# Worked example: a grating image displaced by two small wavefront bumps

**Problem.** A projection lens works at wavelength $\lambda=193.4$ nm and numerical aperture $\mathrm{NA}=1.35$. In this model, it is perfect except for two Gaussian bumps of opposite sign in its pupil. It images a wide grating with equal lines and spaces. How far does the image move, and how do the bump width $w$, the grating pitch $p$ and the size of the light source change the answer?

**What we need.** With a point source on the axis, the grating sends three beams through the lens: order 0 through the pupil centre and orders $\pm1$ through the points $\pm s$, where

$$s=\frac{\lambda}{p\,\mathrm{NA}}=\frac{143.3\ \text{nm}}{p}$$

and the pupil radius is 1. If the wavefront error is $+W$ at $+s$ and $-W$ at $-s$, the two outer beams gain opposite phases. Their pattern with order 0 then slides sideways by

$$\Delta x=-\frac{p}{\lambda}\,W(s).$$

**Step 1: one pitch, one place in the pupil.** The dotted lines in panel (a) mark the orders of a 250 nm grating. Read $W$ where the line for order $+1$ meets the three curves, and multiply by $-250/193.4=-1.29$. The product is the displacement in nanometres. You can check it at the left edge of panel (d), where the source is a point. One reading serves for all three bump widths.

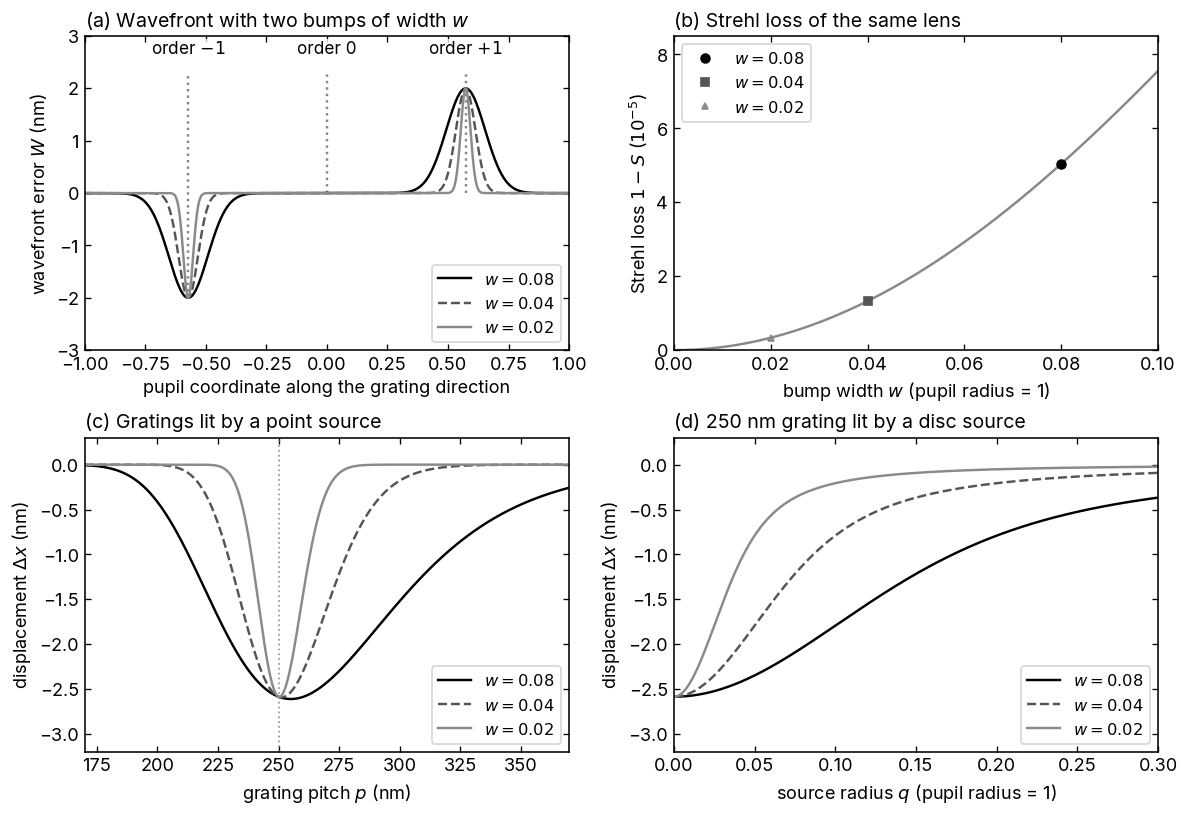

**Step 2: what an average over the pupil reports.** The Strehl ratio $S$ compares the peak of a point image with that of a perfect lens. For small errors, its loss $1-S$ measures the mean square wavefront error over the pupil area. A bump of half the width covers a quarter of the area, so the loss should fall by a factor of four.

From the circle to the square in panel (b), the factor is about $5.0/1.3\approx3.8$. The small deficit comes from tilt. A hill on one side and a hollow on the other resemble a slightly tilted wavefront, and the Strehl ratio ignores tilt because it only moves the point image. The wider the bumps, the more of their error is discounted in this way. Panels (c) and (d) keep this tilt; removing it would shift every pitch equally, by less than 0.1 nm.

**Step 3: the pitch scans the pupil.** Changing $p$ moves the outer beams across the bumps, so panel (c) is a map of the wavefront, drawn on a distorted scale. Take the dashed curve. It reaches half its depth near $p=232$ and 274 nm, farther from the dotted line on the right than on the left. Converted to pupil positions, these are

$$\frac{143.3}{232}=0.618,\qquad \frac{143.3}{274}=0.523.$$

The width at half depth is therefore 0.095. A Gaussian with $w=0.04$ has a full width at half height of $2.355\,w=0.094$. A set of gratings has measured the bump.

The black curve shows a second distortion: its minimum lies to the right of the dotted line. The factor $p/\lambda$ turns the same phase into a longer distance at a coarser pitch. On a broad bump, this gain outweighs the first small drop in $W$.

**Step 4: a larger source blurs the map.** Each point of a disc source sends its three beams through slightly shifted places in the pupil. For small errors and an image in focus, the displacements average over the disc.

In panel (d), draw a horizontal line at half the common starting value. It cuts the black curve at a source radius of $q\approx0.14$, or about $1.8\,w$. Now read the other two crossings: the same multiple of $w$ fits both. Only the ratio $q/w$ sets the fraction of the displacement that survives.

Next, compare the two narrower bumps at $q=0.15$. The displacements are about $-0.37$ and $-0.09$ nm, a ratio near four. The square and the triangle in panel (b) have nearly the same ratio.

**Result.** With a point source, the displacement depends on the wavefront error at one place in each bump. For the 250 nm grating that place is the bump's peak, so only the height counts; at other pitches the beams cross the flanks, where the width matters too. Once the source disc is much wider than the bump, the displacement of the 250 nm grating follows the bump's area, as the Strehl loss does. The two still differ in their response to height: doubling it doubles the displacement but quadruples the loss, and exchanging hill and hollow reverses the displacement while the loss stays the same.